\section{Exponential gap closure under squeeze-film damping}

A movable electrode pulled towards a fixed one by a constant voltage feels an attraction that grows as the inverse square of the gap. An incompressible liquid film between the electrodes resists with a damping coefficient that grows as the inverse cube. The ratio of the two is proportional to the gap, and the gap therefore decays exponentially. This section derives both laws, solves the resulting equation of motion, and bounds the effect of a spring and of the electrode's mass.

\subsection{Premises and conventions}

The fixed electrode lies in the plane $z=0$. The movable electrode is a flat, rigid disc of radius $R$ and area $A=\pi R^2$, parallel to the fixed one at height $z=h(t)$. Forces and velocities are positive in the direction of increasing $h$, so closing means $\dot h<0$. The initial gap is $h(0)=g$. The premises are as follows.

\begin{enumerate}
\item From $t=0$ the voltage between the electrodes is held at the constant value $V$. The liquid is a perfect insulator with uniform, constant permittivity $\varepsilon$ and carries no free charge. Fringing fields are neglected, so the capacitance is $C(h)=\varepsilon A/h$.
\item The liquid is incompressible and Newtonian with viscosity $\eta$. It does not slip at the electrodes. The gap satisfies $h\ll R$, and the inertia of the liquid is neglected.
\item Pressure $p$ is measured relative to the surrounding liquid, so $p=0$ at the rim $r=R$ and on the back of the disc.
\item For the basic result, the mass of the disc and the force of its suspension are neglected. Both are restored later.
\end{enumerate}

\subsection{Electrostatic force}

Let the gap change by $dh$ at fixed $V$. The charge $Q=CV$ changes by $V\,dC$, and the voltage source delivers the work $V\,dQ=V^2\,dC$. The stored energy $\tfrac12 CV^2$ rises by $\tfrac12V^2\,dC$. The remainder is the mechanical work $F_{\mathrm e}\,dh$ done by the electrostatic force, hence
\begin{equation}
F_{\mathrm e}=\frac{V^2}{2}\frac{dC}{dh}=-\frac{\varepsilon A V^2}{2h^2}.
\label{eq:force}
\end{equation}
The negative sign expresses attraction.

\subsection{Damping by the liquid film}

Since $h\ll R$, the pressure is taken as uniform across the film, and the radial velocity $u(r,z)$ varies much faster with $z$ than with $r$. The radial momentum balance without inertia is
\begin{equation}
\eta\,\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial r},
\qquad u(r,0)=u(r,h)=0 .
\end{equation}
Two integrations over $z$ and the two boundary conditions give
\begin{equation}
u=\frac{1}{2\eta}\frac{\partial p}{\partial r}\,z(z-h).
\end{equation}
The outward volume flow per unit length of circumference is
\begin{equation}
q=\int_0^h u\,dz=-\frac{h^3}{12\eta}\frac{\partial p}{\partial r}.
\label{eq:flow}
\end{equation}

A cylinder of radius $r$ in the film contains the volume $\pi r^2h$. Because the liquid is incompressible, the loss of this volume equals the outflow through the cylinder's side:
\begin{equation}
2\pi r\,q=-\pi r^2\dot h
\quad\Longrightarrow\quad q=-\frac{r\dot h}{2}.
\label{eq:volume}
\end{equation}
Equating the two expressions for $q$ yields
\begin{equation}
\frac{\partial p}{\partial r}=\frac{6\eta\dot h}{h^3}\,r .
\label{eq:gradient}
\end{equation}
Integration from $r$ to the rim, where $p=0$, gives
\begin{equation}
p(r)=-\frac{3\eta\dot h}{h^3}\,(R^2-r^2).
\end{equation}
For a closing gap this pressure is positive and pushes the disc away from the fixed electrode. The normal viscous stress $2\eta\,\partial u_z/\partial z$ vanishes at the disc, because incompressibility and the absence of slip make $\partial u_z/\partial z=0$ there. The film force is therefore the integral of the pressure:
\begin{equation}
F_{\mathrm d}=\int_0^R p(r)\,2\pi r\,dr
=-\frac{3\pi\eta R^4}{2h^3}\,\dot h .
\end{equation}
With the damping coefficient defined by $F_{\mathrm d}=-b(h)\dot h$, this is
\begin{equation}
b(h)=b_0\left(\frac gh\right)^3,
\qquad b_0=\frac{3\pi\eta R^4}{2g^3}.
\label{eq:damping}
\end{equation}
Here $b_0$ is the coefficient at the initial gap.

The cubic law does not depend on the circular outline. For a flat plate of another outline, volume conservation reads $\nabla\cdot(h^3\nabla p/12\eta)=\dot h$, where $\nabla$ acts in the plane. Let $\varphi$ satisfy $\nabla^2\varphi=-1$ inside the outline and $\varphi=0$ on it. Then $p=-12\eta\dot h\,\varphi/h^3$, and
\begin{equation}
b(h)=\frac{12\eta}{h^3}\int\varphi\,dA .
\end{equation}
The integral depends on the outline alone, so $b\propto h^{-3}$ again. For the disc, $\varphi=(R^2-r^2)/4$ reproduces \eqref{eq:damping}.

\subsection{Equation of motion and its solution}

Without mass and suspension the two forces balance, $F_{\mathrm e}+F_{\mathrm d}=0$:
\begin{equation}
b_0\left(\frac gh\right)^3\dot h=-\frac{\varepsilon AV^2}{2h^2}.
\end{equation}
Multiplication by $h^3/(b_0g^3)$ turns this into a linear equation,
\begin{equation}
\dot h=-\frac{h}{\tau},
\qquad
\tau=\frac{2b_0g^3}{\varepsilon AV^2}.
\label{eq:tau}
\end{equation}
With $h(0)=g$ the solution is
\begin{equation}
h(t)=g\,e^{-t/\tau}.
\label{eq:solution}
\end{equation}
Solving for the time at which the gap equals a chosen value $h_{\mathrm f}<g$ gives the closing time
\begin{equation}
t_{\mathrm f}=\tau\ln\frac{g}{h_{\mathrm f}} .
\label{eq:closing}
\end{equation}

As $h_{\mathrm f}\to0$ the logarithm diverges, so ideal contact is not reached in finite time. Each halving of the gap takes the same time $\tau\ln2$, whatever the gap at which it starts.

For the disc, inserting $b_0$ and $A=\pi R^2$ into \eqref{eq:tau} gives
\begin{equation}
\tau=\frac{3\eta R^2}{\varepsilon V^2}.
\label{eq:disc}
\end{equation}
The initial gap has cancelled. It enters the closing time through the logarithm in \eqref{eq:closing}.

The energy balance provides a check. The heat released in the film while the gap falls from $g$ to $h$ is
\begin{equation}
\int_0^t b(h)\,\dot h^2\,dt'
=\frac{b_0g^3}{\tau^2}\int_0^t\frac{dt'}{h(t')}
=\frac{b_0g^3}{\tau}\left(\frac1h-\frac1g\right)
=\frac{\varepsilon AV^2}{2}\left(\frac1h-\frac1g\right).
\label{eq:heat}
\end{equation}
This equals $\tfrac12V^2[C(h)-C(g)]$, which is half the work delivered by the source during the motion. The other half is the increase of the stored energy. The heat does not depend on the viscosity, which sets the duration of the motion.

\subsection{Bounds with spring and mass restored}

Let the disc have mass $m$ and hang on a linear spring of stiffness $k$ that is relaxed at $h=g$. The disc starts from rest. Its equation of motion is
\begin{equation}
m\ddot h=k(g-h)-b_0\left(\frac gh\right)^3\dot h-\frac{\varepsilon AV^2}{2h^2}.
\label{eq:full}
\end{equation}

\paragraph{The spring.} The ratio of spring force to electrostatic attraction is
\begin{equation}
S(h)=\frac{2k\,h^2(g-h)}{\varepsilon AV^2}.
\end{equation}
The derivative of $h^2(g-h)$ is $h(2g-3h)$, so the maximum lies at $h=2g/3$ and
\begin{equation}
S(h)\le\left(\frac{V_{\mathrm{PI}}}{V}\right)^2,
\qquad
V_{\mathrm{PI}}^2=\frac{8kg^3}{27\varepsilon A}.
\label{eq:pullin}
\end{equation}
A static equilibrium requires $S(h)=1$, which has no solution for $V>V_{\mathrm{PI}}$. Thus $V_{\mathrm{PI}}$ is the static pull-in voltage. From here on $V>V_{\mathrm{PI}}$ is assumed.

\paragraph{The closing speed.} Let $w=-\dot h$. Since the ratio of attraction to damping coefficient is $h/\tau$, \eqref{eq:full} becomes
\begin{equation}
m\dot w=b_0\left(\frac gh\right)^3\left[\frac h\tau\,(1-S)-w\right].
\label{eq:speed}
\end{equation}
Whenever $w=0$, the right-hand side is positive, because $S<1$. The disc therefore starts to close and does not come to rest again, so $w>0$ and $h<g$ for $t>0$. If $w$ were to reach $g/\tau$ from below, $\dot w$ could not be negative at that instant. But $h(1-S)/\tau<g/\tau$ makes the bracket negative there. Hence
\begin{equation}
0\le w<\frac g\tau .
\label{eq:speedbound}
\end{equation}

\paragraph{The elapsed time.} Multiply \eqref{eq:full} by $2h^2/(\varepsilon AV^2)$, use $2/(\varepsilon AV^2)=\tau/(b_0g^3)$, and integrate from $0$ to $t$:
\begin{equation}
t=\tau\ln\frac gh+\int_0^tS\,dt'-\frac{m\tau}{b_0g^3}\int_0^th^2\ddot h\,dt'.
\label{eq:time}
\end{equation}
Integration by parts with $\dot h(0)=0$ gives
\begin{equation}
-\int_0^th^2\ddot h\,dt'=h^2w+2\int_0^th\,w^2\,dt'.
\label{eq:parts}
\end{equation}
Both terms on the right are non-negative, and so is $S$. Spring and mass can therefore lengthen the closing time but not shorten it. For an upper bound, write $w\,dt'=-dh'$ in the last integral and apply \eqref{eq:speedbound}:
\begin{equation}
h^2w+2\int_h^g h'\,w\,dh'
\le\frac g\tau\left[h^2+(g^2-h^2)\right]=\frac{g^3}{\tau}.
\end{equation}
The mass term in \eqref{eq:time} is thus at most $m/b_0$. The spring term is at most $(V_{\mathrm{PI}}/V)^2\,t$. Collecting the terms in $t$ gives, for the time $t_{\mathrm f}$ at which the full system reaches $h_{\mathrm f}$,
\begin{equation}
\tau\ln\frac g{h_{\mathrm f}}
\;\le\; t_{\mathrm f}\;\le\;
\frac{\tau\ln(g/h_{\mathrm f})+m/b_0}{1-(V_{\mathrm{PI}}/V)^2}.
\label{eq:bounds}
\end{equation}

The basic result is recovered when $V_{\mathrm{PI}}^2\ll V^2$ and $m/b_0\ll\tau\ln(g/h_{\mathrm f})$. The lower bound also shows that $h(t)\ge g\,e^{-t/\tau}$ for the full system. Neither the spring nor the momentum of the disc brings about ideal contact in finite time under the stated film law.

When the mass alone is dropped, \eqref{eq:speed} gives $\dot h=-(h/\tau)(1-S)$. With $x=h/g$ and $S=\tfrac{27}{4}(V_{\mathrm{PI}}/V)^2x^2(1-x)$ the closing time is
\begin{equation}
t_{\mathrm s}=\tau\int_{h_{\mathrm f}/g}^{1}\frac{dx}{x\,[1-S(x)]}.
\label{eq:spring}
\end{equation}

\subsection{Inertia of the liquid}

The neglect of the liquid's inertia can be tested on the solution itself. By \eqref{eq:volume}, the radial velocity averaged over the gap is $\bar u=q/h=-r\dot h/(2h)$. On the exponential solution this equals $r/(2\tau)$, which is constant in time at fixed $r$. The acceleration associated with this mean flow is
\begin{equation}
\bar u\,\frac{\partial\bar u}{\partial r}=\frac{r}{4\tau^2}.
\end{equation}
For liquid density $\rho$, the pressure force per unit mass has magnitude $6\eta r/(\rho h^2\tau)$ by \eqref{eq:gradient}. The ratio of the two is
\begin{equation}
\Lambda(h)=\frac{\rho h^2}{24\,\eta\tau}.
\label{eq:liquid}
\end{equation}
It is largest at the initial gap and falls as the film thins.

\subsection{Illustration: an aluminium mirror electrode in a dielectric liquid}

Consider a model aluminium mirror electrode, treated as a rigid equipotential disc of radius 0.05 mm. It faces a fixed electrode across an initial gap of 2000 nm, and the space around and between them is filled with a dielectric liquid. A voltage of 10 V is applied, and the time to reach a gap of 200 nm is sought. The liquid has an assumed relative permittivity of 2, an assumed viscosity of 0.002 Pa s and an assumed density of 1000 kg/m$^3$. The mirror has an assumed mass of 5 × 10⁻¹¹ kg and an assumed suspension stiffness of 0.2 N/m. The results below belong to this model.

The initial ratio of gap to radius is 0.0400. Equation \eqref{eq:damping} gives $b_0={}$0.00736 kg/s, and \eqref{eq:tau} gives a time constant $\tau={}$8.47 ms. The closing time from \eqref{eq:closing} is
\begin{equation}
t_{\mathrm f}=\tau\ln\frac g{h_{\mathrm f}}=\text{19.5 ms}.
\end{equation}
Each halving of the gap takes 5.87 ms.

The neglected forces are now assessed. The static pull-in voltage from \eqref{eq:pullin} is 1.85 V, below the applied voltage, so \eqref{eq:bounds} applies. The time $m/b_0$ is 6.79 × 10⁻⁹ s. With spring and mass included, the closing time lies between 19.5 ms and 20.2 ms. The upper bound exceeds the basic result by 3.5 percent. With the spring but without the mass, the integral \eqref{eq:spring} gives 19.8 ms, which lies between these bounds. For the liquid, the inertia ratio \eqref{eq:liquid} at the initial gap is 9.8 × 10⁻⁶.

The three curves of closing time against applied voltage nearly coincide at 10 V and separate as the voltage falls towards the static pull-in value of 1.85 V. They show the basic result \eqref{eq:closing}, which is also the lower bound, the integral \eqref{eq:spring} with the spring but without the mass, and the upper bound in \eqref{eq:bounds}. The initial gap of 2000 nm, the final gap of 200 nm and all other parameters of the model are held fixed.

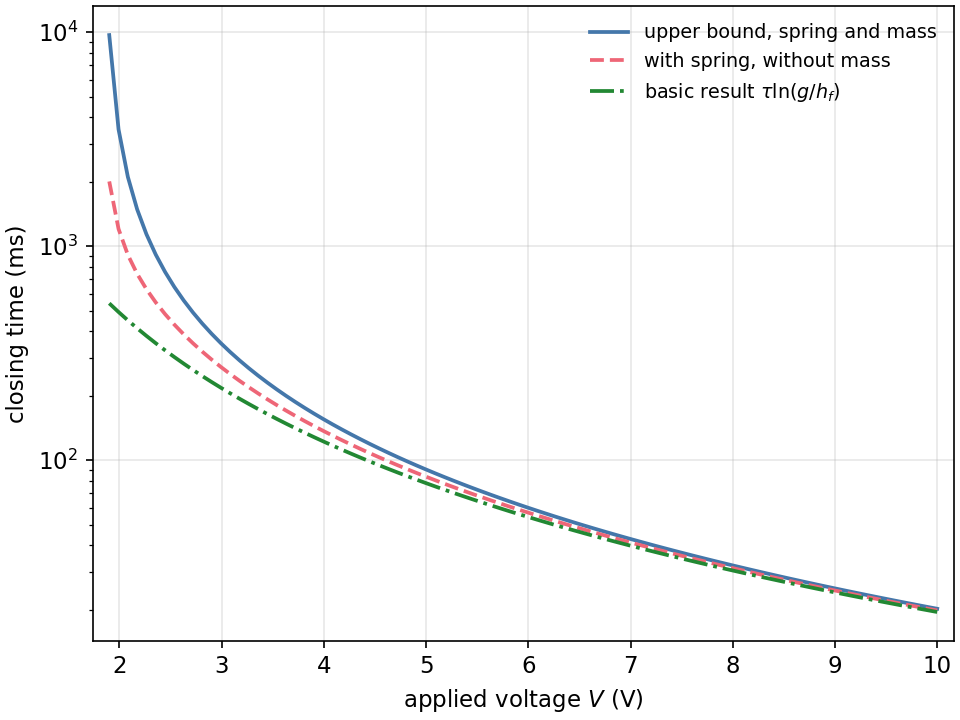

At the final gap the mirror still approaches the fixed electrode, at the speed $h_{\mathrm f}/\tau={}$23.6 nm/ms given by the basic solution. Reducing the gap by a further factor of ten would take another 19.5 ms under the same premises.